\section*{Premises and units}

Electrons of mass $m$ and spin $1/2$ move independently at zero temperature in the potential
\begin{equation}
v(z)=Fz,\qquad F>0,
\end{equation}
and freely in the two transverse directions. This model is the Airy gas. The Fermi energy is zero, so the plane $z=0$, where $v$ equals the Fermi energy, is the classical edge, and the electrons fill the side $z<0$. Define
\begin{equation}
l=\left(\frac{\hbar^2}{2mF}\right)^{1/3},\qquad \zeta=\frac{z}{l},\qquad y=-\zeta,\qquad N=l^3n,
\end{equation}
where $n$ is the electron density with both spins counted. In atomic units $l=(2F)^{-1/3}$. The energy unit is $Fl=\hbar^2/(2ml^2)$.

The aim is to find $N$ deep inside the gas and to compare it with the series in powers of the potential gradient.

\section*{Step 1: the exact density}

Write the energy of the motion along $z$ as $\varepsilon=eFl$. The Schr\"odinger equation becomes
\begin{equation}
\psi''(\zeta)=(\zeta-e)\,\psi(\zeta).
\end{equation}
The solution that decays for $\zeta\to\infty$ is $\mathrm{Ai}(\zeta-e)$. The completeness relation of the Airy functions,
\begin{equation}
\int_{-\infty}^{\infty}\mathrm{Ai}(\zeta-e)\,\mathrm{Ai}(\zeta'-e)\,de=\delta(\zeta-\zeta')=l\,\delta(z-z'),
\end{equation}
shows that the normalised weight at $z$ is $\mathrm{Ai}^2(\zeta-e)/l$ per unit of $e$.

\textbf{Predict.} How many transverse states, per unit area, are occupied for a given $e<0$?

\textbf{Answer.} The transverse kinetic energy may reach $-\varepsilon$, so the wave vectors fill a disc with $k^2\le -e/l^2$. With two spins their number per area is
\begin{equation}
2\,\frac{\pi(-e/l^2)}{(2\pi)^2}=\frac{-e}{2\pi l^2}.
\end{equation}
Multiply by the weight, integrate over $e<0$, and set $t=\zeta-e$:
\begin{equation}
N(\zeta)=\frac1{2\pi}\int_\zeta^\infty (t-\zeta)\,\mathrm{Ai}^2(t)\,dt .
\end{equation}
The first derivative removes the factor $t-\zeta$, and the second removes the integral:
\begin{equation}
\frac{d^2N}{d\zeta^2}=\frac{\mathrm{Ai}^2(\zeta)}{2\pi}.
\end{equation}

This equation leaves a linear function of $\zeta$ undetermined. A closed form fixes it:
\begin{equation}
N=\frac{1}{6\pi}\left[2\zeta^2\mathrm{Ai}^2-2\zeta\,\mathrm{Ai}'^2-\mathrm{Ai}\,\mathrm{Ai}'\right].
\end{equation}
To check it, use $\mathrm{Ai}''=\zeta\mathrm{Ai}$. The first derivative is $(\zeta\mathrm{Ai}^2-\mathrm{Ai}'^2)/(2\pi)$, and the derivative of that is $\mathrm{Ai}^2/(2\pi)$. Both the closed form and the integral vanish, with their first derivatives, as $\zeta\to\infty$. They are therefore equal.

At the edge, $\mathrm{Ai}(0)\mathrm{Ai}'(0)=-1/(2\sqrt3\,\pi)$, so
\begin{equation}
N(0)=\frac{1}{12\sqrt3\,\pi^2},
\end{equation}
which is finite.

\section*{Step 2: separate smooth and oscillating parts}

From here on a prime on $w$ or $N$ means $d/dy$, and $w(y)=\mathrm{Ai}^2(-y)$. The Airy equation gives
\begin{equation}
w''=2\,\mathrm{Ai}'^2(-y)-2yw,\qquad w'''+4yw'+2w=0,
\end{equation}
where the second relation is the derivative of the first, with $\frac{d}{dy}\mathrm{Ai}'^2(-y)=-yw'$. Eliminating $\mathrm{Ai}'$ from the closed form yields
\begin{equation}
N=\frac1{6\pi}\left[4y^2w+yw''+\tfrac12w'\right].
\end{equation}

For large $y$ the standard expansion of the Airy function is
\begin{equation}
\mathrm{Ai}(-y)\sim\frac{1}{\sqrt\pi\,y^{1/4}}\left[P\sin\left(\frac{\phi}{2}+\frac{\pi}{4}\right)-Q\cos\left(\frac{\phi}{2}+\frac{\pi}{4}\right)\right],\qquad \phi=\frac43y^{3/2}.
\end{equation}
Here $P=1+O(y^{-3})$ is a series in powers of $y^{-3}$, and $Q$ is $y^{-3/2}$ times such a series. The expansion may be differentiated term by term. Squaring it gives $w\sim w_s+w_o$ with
\begin{equation}
w_s=\frac{P^2+Q^2}{2\pi\sqrt y},\qquad
w_o=\frac{(P^2-Q^2)\sin\phi-2PQ\cos\phi}{2\pi\sqrt y}.
\end{equation}

\textbf{Predict.} Can the expression for $N$ in terms of $w$ turn $w_o$ into a constant or into a term linear in $y$?

\textbf{Answer.} No. It is linear in $w$ and contains derivatives and powers of $y$. It therefore turns powers times $\sin\phi$ and $\cos\phi$ into terms of the same kind, and pure powers into pure powers. The density splits accordingly into $N_s+N_o$, and each part can be found separately.

\section*{Step 3: the smooth part}

The third-order equation for $w$ holds separately for $w_s$, because powers times sines and cosines cannot cancel pure powers order by order. Insert
\begin{equation}
w_s=\frac{1}{2\pi}\left(y^{-1/2}+a\,y^{-7/2}+\dots\right).
\end{equation}
The terms in $y^{-1/2}$ cancel. At order $y^{-7/2}$,
\begin{equation}
-\frac{15}{8}-14a+2a=0\quad\Longrightarrow\quad a=-\frac{5}{32}.
\end{equation}
Now put $w_s$ into the expression for $N$. The three contributions to the bracket at order $y^{-3/2}$ are $4a=-5/8$, then $3/4$ from $yw''$, and $-1/4$ from $w'/2$, each times $1/(2\pi)$. Their sum is $-1/8$, so
\begin{equation}
N_s=\frac{1}{12\pi^2}\left(4y^{3/2}-\frac{1}{8y^{3/2}}+\dots\right)
=\frac{y^{3/2}}{3\pi^2}-\frac{1}{96\pi^2y^{3/2}}+O(y^{-9/2}).
\end{equation}

\section*{Step 4: the oscillating part}

\textbf{Predict.} The source $w_o/(2\pi)$ starts with $\sin\phi/(4\pi^2\sqrt y)$. What does integrating it twice do to its leading term?

\textbf{Answer.} Since $\phi'=2\sqrt y$, two derivatives of a power times $\sin\phi$ produce, at leading order, the factor $-\phi'^2=-4y$. Derivatives that act on the power instead give lower orders. Two integrations therefore divide by $-4y$:
\begin{equation}
N_o=-\frac{\sin\phi}{16\pi^2y^{3/2}}+O(y^{-3}).
\end{equation}
No integration constants enter, by the argument of Step 2. Because $1/16=6/96$, the sum of both parts is
\begin{equation}
\boxed{\,l^3n=\frac{y^{3/2}}{3\pi^2}-\frac{1+6\sin\left(\frac43y^{3/2}\right)}{96\pi^2y^{3/2}}+O(y^{-3})\,}
\end{equation}
for $y\to\infty$.

\section*{Step 5: the gradient series}

To count gradients, use the scaled Hamiltonian $H=-\nabla^2+g\zeta$, with lengths in units of $l$ and energies in units of $Fl$. The Airy gas has $g=1$. A linear potential has no higher derivatives, so its gradient series is the expansion in $g$ at fixed local depth
\begin{equation}
q=\eta-g\zeta,
\end{equation}
where $\eta$ is the scaled Fermi energy.

The operator $e^{-\tau H}$ with $\tau>0$ has along $\zeta$ the kernel
\begin{equation}
K=\frac{1}{\sqrt{4\pi\tau}}\exp\left[-\frac{(\zeta-\zeta')^2}{4\tau}-\frac{\tau g(\zeta+\zeta')}{2}+\frac{g^2\tau^3}{12}\right].
\end{equation}
Direct differentiation confirms $\partial_\tau K=\partial_\zeta^2K-g\zeta K$, and $K\to\delta(\zeta-\zeta')$ as $\tau\to0$. The two free directions contribute $1/(4\pi\tau)$ on the diagonal.

Let $N(\eta)$ be the density at a fixed point as a function of the Fermi energy. Then $\partial_\eta N\,d\eta$ is the density contributed by levels in $d\eta$, and $e^{-\tau H}$ weights them by $e^{-\tau\eta}$. With two spins,
\begin{equation}
\int_{-\infty}^{\infty}e^{-\tau\eta}\,\partial_\eta N\,d\eta=\frac{2}{(4\pi\tau)^{3/2}}\,e^{-\tau g\zeta}\,e^{g^2\tau^3/12}.
\end{equation}
Without the last factor the solution is the local uniform-gas density $q^{3/2}/(3\pi^2)$ for $q>0$ and zero for $q<0$, because
\begin{equation}
\int_0^\infty e^{-\tau q}\,\frac{\sqrt q}{2\pi^2}\,dq=\frac{2}{(4\pi\tau)^{3/2}}.
\end{equation}

\textbf{Predict.} Expand the last factor in powers of $g^2$. What does each factor $\tau^3$ do to the density?

\textbf{Answer.} Under this transform a factor $\tau$ corresponds to a derivative with respect to $\eta$, hence to $q$. The derivatives are those of distributions, which coincide with ordinary ones for $q>0$. The gradient series is
\begin{equation}
N_{\mathrm{grad}}=\sum_{j=0}^{\infty}\frac{1}{j!}\left(\frac{g^2}{12}\right)^j\frac{d^{3j}}{dq^{3j}}\,\frac{q^{3/2}}{3\pi^2}.
\end{equation}
For the Airy gas $g=1$, $\eta=0$ and $q=y$. The third derivative of $y^{3/2}$ is $-\frac38y^{-3/2}$, so
\begin{equation}
N_{\mathrm{grad}}=\frac{y^{3/2}}{3\pi^2}-\frac{1}{96\pi^2y^{3/2}}+\dots
\end{equation}
This reproduces the 1 in the boxed bracket and lacks the sine. The term of order $j$ is a nonzero multiple of $y^{3/2-3j}$, so no term oscillates, and each term with $j\ge1$ diverges as $y\to0^+$, where the exact density is finite.

The closed Airy form is compared here with the gradient series through second order and with the boxed formula without its remainder, as functions of $y$ for $g=1$ and $\eta=0$; the local term $y^{3/2}/(3\pi^2)$ is subtracted from each. The exact correction swings about the gradient curve and repeatedly changes sign, while the gradient correction stays negative. The boxed formula, which contains the sine, follows these swings.

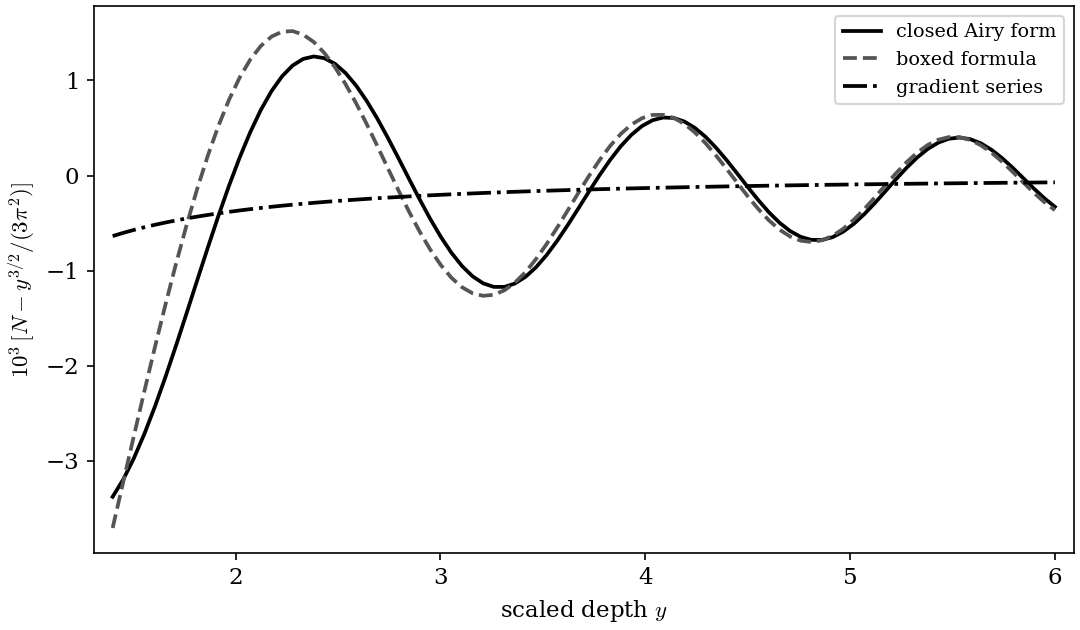

\section*{Step 6: why the sine is missed}

The reduced density gradient is
\begin{equation}
s=\frac{|\nabla n|}{2(3\pi^2)^{1/3}n^{4/3}}.
\end{equation}
Evaluated with the leading density $N_0=y^{3/2}/(3\pi^2)$ it becomes
\begin{equation}
s_0=\frac{3}{4y^{3/2}}.
\end{equation}

\textbf{Predict.} What is the phase $\frac43y^{3/2}$ in terms of $s_0$?

\textbf{Answer.} It is $1/s_0$. Dividing the boxed result by $N_0$ gives
\begin{equation}
\frac{N}{N_0}=1-\frac{s_0^2}{18}\left[1+6\sin\frac{1}{s_0}\right]+O(s_0^3).
\end{equation}
As $s_0\to0$, the ratio $(N/N_0-1)/s_0^2$ keeps swinging between values approaching $-7/18$ and $5/18$. It has no limit, so the exact density has no Taylor coefficient at order $s_0^2$. The gradient series supplies the coefficient $-1/18$, which is that of the smooth part. The missing sine has the same power of $s_0$ as this correction and six times its amplitude.

\section*{Illustration: depletion edge of a degenerate p-n junction}

Model the n-side by one isotropic parabolic conduction valley with an assumed effective mass of 0.1 electron masses. Let $z$ point into the depleted region, and take the depletion edge as the plane where the conduction-band edge crosses the Fermi energy. A uniform field of 2 × 10⁷ V/m is assumed throughout the region considered. Temperature is zero and the electrons are independent, as in the premises, with $m$ now the effective mass and $F$ the elementary charge times the field.

The length unit is $l=$ 2.67 nm. At a depth of 11 nm on the electron side, $y=$ 4.12 and $s_0=$ 0.0897. The densities there are as follows.
\begin{itemize}
\item Local uniform-gas term: 1.4819 × 10¹⁹ cm$^{-3}$.
\item Gradient series through second order: 1.4813 × 10¹⁹ cm$^{-3}$.
\item Boxed formula without its remainder: 1.4852 × 10¹⁹ cm$^{-3}$.
\item Closed Airy form: 1.4851 × 10¹⁹ cm$^{-3}$.
\end{itemize}
Relative to the local term, the gradient correction is −0.0447 \%, whereas the closed form differs by 0.217 \%. At this depth the gradient series thus corrects the model density in the wrong direction, and the sine restores the sign. The boxed formula misses the closed form by less than a tenth of the full correction. At the edge itself the closed form gives the finite density 2.56 × 10¹⁷ cm$^{-3}$, where the second-order gradient term diverges.